The bound levels of a screened ion follow a one-parameter law. We describe an electron near a nucleus of charge $Z$ in a uniform electron gas by the Yukawa potential energy $V(r)=-(Z/r)e^{-r/L}$, with screening length $L$. Measuring distance in units of $L$ turns the Hamiltonian (atomic units) into

$$H=\frac{1}{L^2}\left[-\frac12\nabla_x^2-\frac{ZL}{x}e^{-x}\right],\qquad x=\frac rL .$$

Hence $|E|L^2$ depends on $ZL$ alone, and each level appears at a fixed value of that product. The boundaries in Fig. 1a are therefore hyperbolas, and the foot of each curve in Fig. 1b lies close to the constant for one of them. The electron density does not enter these curves: a different metal moves only the markers.

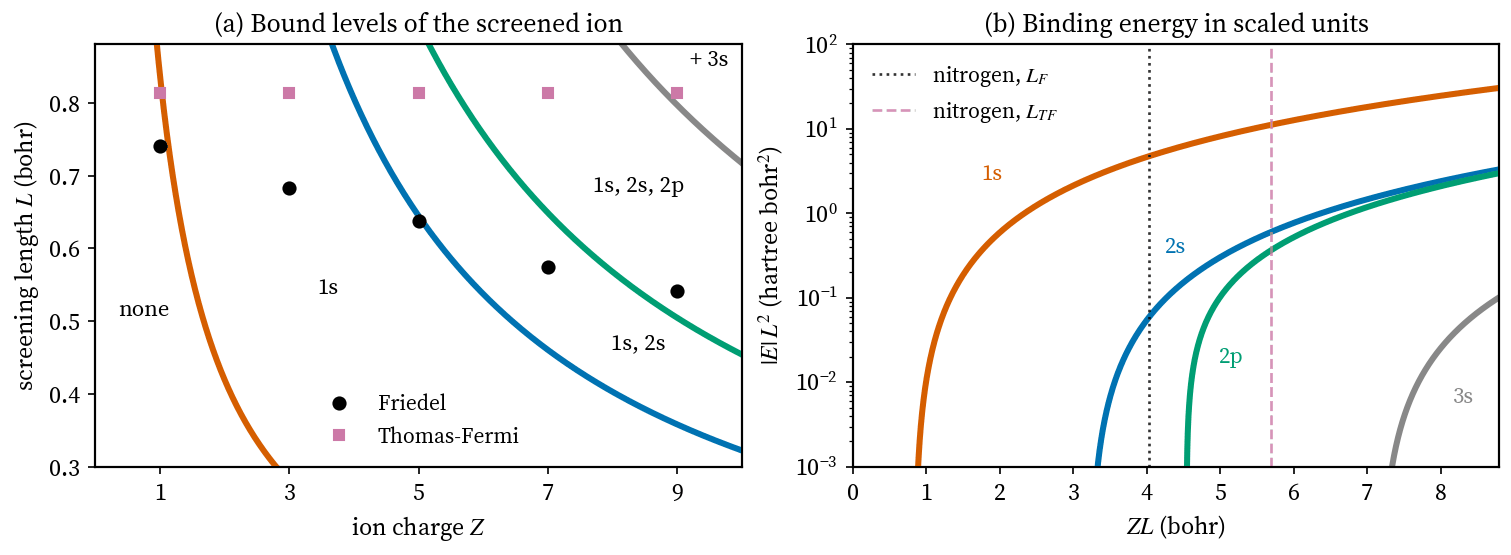

**Figure 1.** Bound levels of an electron in a Yukawa potential, from numerical solution of the radial Schrödinger equation. (a) Curves mark where 1s (orange), 2s (blue), 2p (teal) and 3s (grey) become bound; labels list the levels bound in each region. Markers show $L$ for an electron gas of Fermi wave number 1.186 bohr$^{-1}$, a uniform-density model of tungsten. Circles: $L$ chosen so that the scattering phase shifts give a screening charge of exactly $Z$ electrons (Friedel rule). Squares: Thomas-Fermi length. (b) Scaled binding energy against $ZL$, on a logarithmic vertical axis. Vertical lines mark nitrogen ($Z=7$) at its Friedel length $L_F$ (dotted) and Thomas-Fermi length $L_{TF}$ (dashed).

For nitrogen, the two screening lengths lie on opposite sides of the teal boundary, so the choice of length decides whether a 2p level exists. It also changes the levels common to both descriptions, but very unequally. Between the dotted and dashed lines in Fig. 1b, the blue curve climbs by about a decade, the orange one by a factor of only about 2.4. Since $L^2$ doubles between the lines, the actual 2s binding energy grows about fivefold, while that of 1s grows by only about a fifth. In hartrees the order is reversed: 1s deepens by about 2.7, 2s by only 0.7. The 2s level changes more in proportion because, so near its threshold, it has little binding energy to begin with.

The same curves serve ions that were not calculated. For carbon ($Z=6$), interpolation between the neighbouring circles in Fig. 1a gives $L\approx0.607$ bohr, hence $ZL\approx3.64$. This lies beyond the 2s threshold but short of the 2p one. Reading the blue curve there and dividing by $L^2\approx0.37$ bohr$^2$ gives a 2s binding energy of about 0.04 hartree, or 1 eV. The curve is so steep here that lowering $L$ by 0.01 bohr, less than 2%, would reduce this energy by about a quarter. The presence of the level is thus a firmer prediction of the model than its depth.